# Appendix: Carrier lifetime from the open-circuit voltage slope

## A.1 Result and conventions

A one-dimensional p⁺–n–n⁺ diode has a base of width $W$ between $x=0$ (the p⁺ side) and $x=W$ (the n⁺ side). The base has donor density $N$. A forward current density $J$ flows until $t=0$, when the circuit is opened. The terminal voltage $V$ is positive in the forward direction, $q$ is the positive elementary charge, and $V_T=kT/q$. The recombination rate per volume is written as excess density divided by the lifetime $\tau$.

When recombination in the base governs the decay, the voltage slope gives

$$
\tau=\frac{m\,V_T}{|dV/dt|},\qquad
m=\begin{cases}2,&\text{high-level injection},\\[2pt]1,&\text{low-level injection}.\end{cases}
$$

High-level injection means an excess density far above $N$. Low-level injection means an excess density far below $N$ but far above the equilibrium minority density. The lifetime in the formula is the one that belongs to the injection level at the moment of reading.

The numerical case is an electron-irradiated 4H-SiC diode at 300 K with a lifetime of 100 ns. The recombination centres enter through this lifetime, which the model assigns to both injection levels unless stated otherwise. The thermal voltage is 25.9 mV, so the two slopes are

$$
\left|\frac{dV}{dt}\right|_{\rm high}=0.517\ \text{mV/ns},\qquad
\left|\frac{dV}{dt}\right|_{\rm low}=0.259\ \text{mV/ns}.
$$

Reading the high-level slope with $m=1$ would return 50 ns, half the lifetime.

## A.2 First derivation: free energy and carrier balance

This route treats the base as a uniform reservoir of electron–hole pairs. It obtains the voltage from the work needed to insert a pair, and the decay from a count of pairs.

### Voltage of a uniform base

Let $n_0$ and $p_0$ be the equilibrium densities, with $n_0p_0=n_i^2$. Neutrality gives both carriers the same excess density $\Delta$:

$$
n=n_0+\Delta,\qquad p=p_0+\Delta .
$$

For nondegenerate carriers with effective densities of states $N_c$ and $N_v$, the free energy per volume is

$$
f=n\left[E_c+kT\left(\ln\frac{n}{N_c}-1\right)\right]
+p\left[-E_v+kT\left(\ln\frac{p}{N_v}-1\right)\right].
$$

Differentiation at fixed temperature and volume gives the free energy of one added pair. With $E_g=E_c-E_v$,

$$
\frac{df}{d\Delta}=E_g+kT\ln\frac{np}{N_cN_v}
=kT\ln\frac{np}{n_i^2},
$$

where $n_i^2=N_cN_v\exp(-E_g/kT)$.

Holes in the base are taken to be in equilibrium with the p⁺ region, and electrons in the base with the n⁺ region. A source at voltage $V$ that inserts one pair passes a charge $q$ and does the work $qV$. For a reversible insertion this work equals the increase in free energy. Therefore

$$
V=V_T\ln\frac{(n_0+\Delta)(p_0+\Delta)}{n_i^2}.
$$

At open circuit the current is zero, so no ohmic drop is added to this voltage.

### Balance of pairs

The open terminals supply no pairs. With no loss in the end regions and no exchange with the charge stored in the junction layers, recombination in the base is the remaining term in the balance:

$$
W\frac{d\Delta}{dt}=-\frac{W\Delta}{\tau}
\quad\Longrightarrow\quad
\frac{d\Delta}{dt}=-\frac{\Delta}{\tau}.
$$

The chain rule then gives

$$
\frac{dV}{dt}
=V_T\left(\frac{1}{n_0+\Delta}+\frac{1}{p_0+\Delta}\right)\frac{d\Delta}{dt}
=-\frac{m(\Delta)V_T}{\tau},
$$

$$
m(\Delta)=\frac{\Delta}{n_0+\Delta}+\frac{\Delta}{p_0+\Delta}.
$$

Each fraction measures how strongly one carrier density follows the decay. For $\Delta\gg n_0$ and $\Delta\gg p_0$, both fractions tend to 1 and $m\to2$. For $p_0\ll\Delta\ll n_0$, the electron fraction tends to 0 and the hole fraction to 1, so $m\to1$. This proves the result in both limits.

### Passage between the limits

With $n_0=N$ and $\Delta\gg p_0$, the slope factor becomes

$$
m(\Delta)=1+\frac{\Delta}{N+\Delta}.
$$

At the given lifetime it has the following values.

| $\Delta/N$ | $m$ | $\lvert dV/dt\rvert$ (mV/ns) |
|---:|---:|---:|
| 10 | 1.91 | 0.494 |
| 1 | 1.50 | 0.388 |
| 1/10 | 1.09 | 0.282 |

The chain rule used the instantaneous recombination rate, so $\tau$ may itself depend on $\Delta$. A single deep level shows the consequence. Let $\tau_n$ and $\tau_p$ be its electron and hole capture times, and let thermal emission from the level be neglected. The Shockley–Read–Hall rate for $\Delta\gg p_0$ is

$$
U=\frac{\Delta(N+\Delta)}{\tau_p(N+\Delta)+\tau_n\Delta},
\qquad
\tau(\Delta)=\frac{\Delta}{U}=\tau_p+\tau_n\frac{\Delta}{N+\Delta}.
$$

The lifetime thus rises from $\tau_p$ at low level to $\tau_p+\tau_n$ at high level. If $\tau_n=\tau_p$, the lifetime and the factor $m$ both double, and

$$
\left|\frac{dV}{dt}\right|=\frac{V_T}{\tau_p}
$$

at every ratio $\Delta/N$. A straight voltage trace therefore does not by itself identify the injection level. The value of $m$ has to come from the carrier density.

### Densities and voltages in the numerical case

Take an assumed base width of 10 µm and an assumed doping of 10¹⁵ cm⁻³. In the steady state, supply equals recombination, $J/q=W\Delta/\tau$. A current density of 200 A/cm² then gives

$$
\Delta=\frac{J\tau}{qW}=1.25 × 10¹⁷\ \text{cm}^{-3},
$$

which is 125 times the doping.

The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016). It is listed without a temperature and is used here at 300 K. With assumed effective densities of states $N_c=N_v=$ 2 × 10¹⁹ cm⁻³, the model voltage at this density is 3.00 V. At $\Delta=N/100$ it is 2.63 V. The gap and the densities of states fix the level of the voltage trace. They are constant in time and drop out of its slope.

## A.3 Second derivation: diffusion modes and potential steps

This route keeps the spatial profile. It obtains the voltage by adding electrostatic potential steps, and the decay by solving the diffusion equation. Neither a free energy nor a uniform initial density is used.

### Field and flux at zero current

Let $p(x,t)$ be the hole density, far above its equilibrium value, and let $n=N+p$. The mobilities are $\mu_n$ and $\mu_p$, with $D_{n,p}=\mu_{n,p}V_T$. In the neutral base the open circuit makes the conduction current zero at every $x$:

$$
q(\mu_n n+\mu_p p)E+q(D_n-D_p)\frac{\partial p}{\partial x}=0 .
$$

The field is therefore

$$
E=-V_T\,\frac{(\mu_n-\mu_p)\,\partial p/\partial x}{\mu_n(N+p)+\mu_p p}.
$$

Insertion into the hole flux $\Gamma=\mu_p pE-D_p\,\partial p/\partial x$ gives

$$
\Gamma=-D\frac{\partial p}{\partial x},\qquad
D=D_p\frac{\mu_n(N+2p)}{\mu_n(N+p)+\mu_p p}.
$$

The diffusivity becomes constant in each limit:

$$
D\to D_p\quad(p\ll N),\qquad
D\to D_a=\frac{2D_nD_p}{D_n+D_p}\quad(p\gg N).
$$

### Sum of the potential steps

Let the p⁺ and n⁺ regions have majority densities $P_+$ and $N_+$. Boltzmann balance across the two junctions gives the rises in electrostatic potential

$$
V_T\ln\frac{P_+}{p(0,t)}
\quad\text{and}\quad
V_T\ln\frac{N_+}{n(W,t)} .
$$

The rise across the base is $-\int_0^W E\,dx$. In equilibrium the total rise is $V_T\ln(P_+N_+/n_i^2)$, and a forward voltage lowers it by $V$. Subtraction yields

$$
V=V_T\ln\frac{p(0,t)\,[N+p(W,t)]}{n_i^2}+\int_0^W E\,dx .
$$

With $B=(\mu_n-\mu_p)/(\mu_n+\mu_p)$, the field integral is

$$
\int_0^W E\,dx=-V_TB\,
\ln\frac{\mu_nN+(\mu_n+\mu_p)p(W,t)}{\mu_nN+(\mu_n+\mu_p)p(0,t)} .
$$

At low level this logarithm vanishes with $p/N$, which leaves

$$
V_{\rm low}=V_T\ln\frac{N\,p(0,t)}{n_i^2}.
$$

At high level the doping drops out, and

$$
V_{\rm high}=V_T\left[(1+B)\ln\frac{p(0,t)}{n_i}
+(1-B)\ln\frac{p(W,t)}{n_i}\right].
$$

The two weights add up to 2, whatever the mobility ratio.

### Decay of the profile

In either limit the continuity equation is

$$
\frac{\partial p}{\partial t}=D\frac{\partial^2p}{\partial x^2}-\frac{p}{\tau}.
$$

With no recombination in the end regions, the flux vanishes at both edges of the base for $t>0$. Separation of variables with $\partial p/\partial x=0$ at $x=0$ and $x=W$ gives

$$
p(x,t)=a_0e^{-t/\tau}\left[1+\sum_{k=1}^{\infty}c_k
\cos\frac{k\pi x}{W}\,e^{-k^2t/t_D}\right],
\qquad t_D=\frac{W^2}{\pi^2D}.
$$

Every nonuniform mode carries an extra decaying factor. Once $t\gg t_D$, both edge densities follow $a_0e^{-t/\tau}$. The voltage expressions then become

$$
V_{\rm low}\to V_T\left(\ln\frac{Na_0}{n_i^2}-\frac{t}{\tau}\right),
\qquad
V_{\rm high}\to 2V_T\left(\ln\frac{a_0}{n_i}-\frac{t}{\tau}\right).
$$

Their slopes are $-V_T/\tau$ and $-2V_T/\tau$, which is the result again. Its factor 2 now appears as the sum of the weights of the two edges.

### Waiting time after the interruption

The coefficients follow from the steady profile before $t=0$. At low level, holes enter at $x=0$ and no holes leave at $x=W$:

$$
\left.\frac{\partial p}{\partial x}\right|_0=-\frac{J}{qD_p},\qquad
\left.\frac{\partial p}{\partial x}\right|_W=0 .
$$

At high level, dividing the electron and hole continuity equations by their mobilities and adding them eliminates the field. The steady equation is therefore $D_a\,\partial^2p/\partial x^2=p/\tau$ even with current flowing. Holes carry the current at $x=0$ and electrons carry it at $x=W$. Setting the other carrier's current to zero at each edge gives

$$
\left.\frac{\partial p}{\partial x}\right|_0=-\frac{J}{2qD_p},\qquad
\left.\frac{\partial p}{\partial x}\right|_W=\frac{J}{2qD_n}.
$$

Multiplying the steady equation by $\cos(k\pi x/W)$ and integrating twice by parts yields $a_0=J\tau/(qW)$ and

$$
c_k=\frac{2w_k}{1+k^2\tau/t_D},
$$

where $w_k=1$ at low level. At high level $w_k=1$ for even $k$ and $w_k=B$ for odd $k$.

To first order in $e^{-t/t_D}$, the slopes are

$$
\left|\frac{dV}{dt}\right|=\frac{mV_T}{\tau}
\left[1+\frac{2w_1^2\,\tau/t_D}{1+\tau/t_D}\,e^{-t/t_D}\right].
$$

The square of $w_1$ arises at high level because the first mode has opposite signs at the two edges, whose weights differ by $2B$.

For assumed diffusivities $D_n=$ 20 cm²/s and $D_p=$ 3 cm²/s, the time $t_D$ is 33.8 ns at low level and 19.4 ns at high level. The table gives $mV_T/|dV/dt|$ from the mode series. Each column starts from a steady state at its own injection level.

| $t/\tau$ | low level (ns) | high level (ns) |
|---:|---:|---:|
| 1/2 | 76.4 | 93.6 |
| 1 | 93.0 | 99.5 |
| 2 | 99.6 | 100 |

The tabulated readings lie below the lifetime and rise toward it. Diffusion away from the junction edge adds to the early voltage drop, and this part dies out with the first mode.

## A.4 What each route assumes

### Premises common to both routes

Both routes take the base to be neutral and the carriers nondegenerate at one temperature. Holes are in equilibrium across the p⁺ junction and electrons across the n⁺ junction. The excess density stays far above the equilibrium minority density. The circuit is open, and base recombination is the sole loss of pairs. Charge released by the junction space-charge layers is left out of the balance.

### Premises of the first route

The first route assumes a uniform excess density at each instant. In return, it covers every ratio $\Delta/N$ and admits a lifetime that depends on density. It needs no diffusivity or mobility. Its voltage relation rests on the free energy of a nondegenerate carrier gas and on the reversible insertion of pairs.

### Premises of the second route

The second route permits a nonuniform profile. It assumes that the transport is described by drift and diffusion with the Einstein relation. For its mode solution it further assumes constant mobilities, a constant lifetime and one of the two injection limits. Its slope result holds after the nonuniform modes have decayed, while the density is still within the chosen limit.

### The condition of dominant base recombination

The two omitted terms can be restored for a uniform base. Minority carriers in a quasi-stationary end region follow the product $np$ at its edge. With $\Delta\gg p_0$, their total recombination per area and time is $h\,\Delta(N+\Delta)$, where $h$ is the sum of the coefficients of the two end regions. Let $C$ be the charge released by the space-charge layers per area and per volt of terminal-voltage drop. The pair balance is then

$$
qW\frac{d\Delta}{dt}+C\frac{dV}{dt}
=-\frac{qW\Delta}{\tau}-qh\,\Delta(N+\Delta).
$$

Since $d\Delta/dt=(\Delta/mV_T)\,dV/dt$, the lifetime read from the slope is

$$
\tau_{\rm read}=\frac{mV_T}{|dV/dt|}
=\frac{1+\dfrac{mCV_T}{qW\Delta}}
{\dfrac1\tau+\dfrac{h(N+\Delta)}{W}} .
$$

Recombination in the end regions shortens the reading, and the released junction charge lengthens it. The original formula is recovered when

$$
\frac{h(N+\Delta)\tau}{W}\ll1
\qquad\text{and}\qquad
\frac{mCV_T}{qW\Delta}\ll1 .
$$

The first condition is harder to meet at high density, the second at low density.

For a model estimate, take an assumed $h$ of 10⁻¹⁴ cm⁴/s. Take $C=\varepsilon_r\varepsilon_0/d$ with an assumed relative permittivity $\varepsilon_r=$ 10 and an assumed layer width $d=$ 500 nm. At the high-level density of section A.2, the two ratios are 0.126 and 4.56 × 10⁻⁵, and the reading is 88.8 ns. At $\Delta=N/100$ they are 0.00101 and 0.289, and the reading is 129 ns. In this model the high-level reading falls below the base lifetime through end-region recombination, and the low-level reading exceeds it through the released junction charge.

Restoring the two omitted terms in the pair balance gives the reading $\tau_{\rm read}$, plotted here against $\Delta/N$ for a base lifetime of 100 ns, with $T$, $W$, $N$, $h$, $\varepsilon_r$ and $d$ held at the values used above. The reading falls steadily as the density rises and crosses the base lifetime where the two corrections cancel. Around this crossing lies a range of densities in which the original formula is a close approximation.

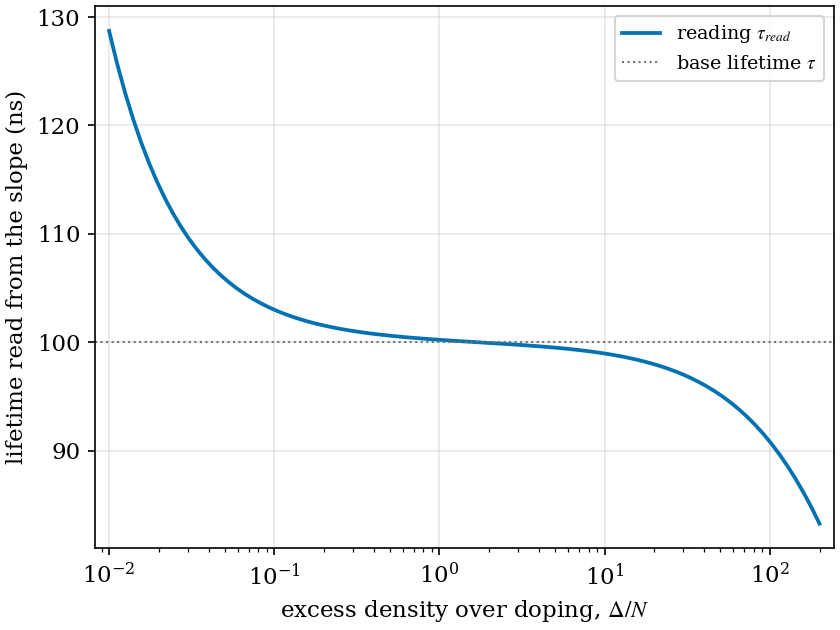

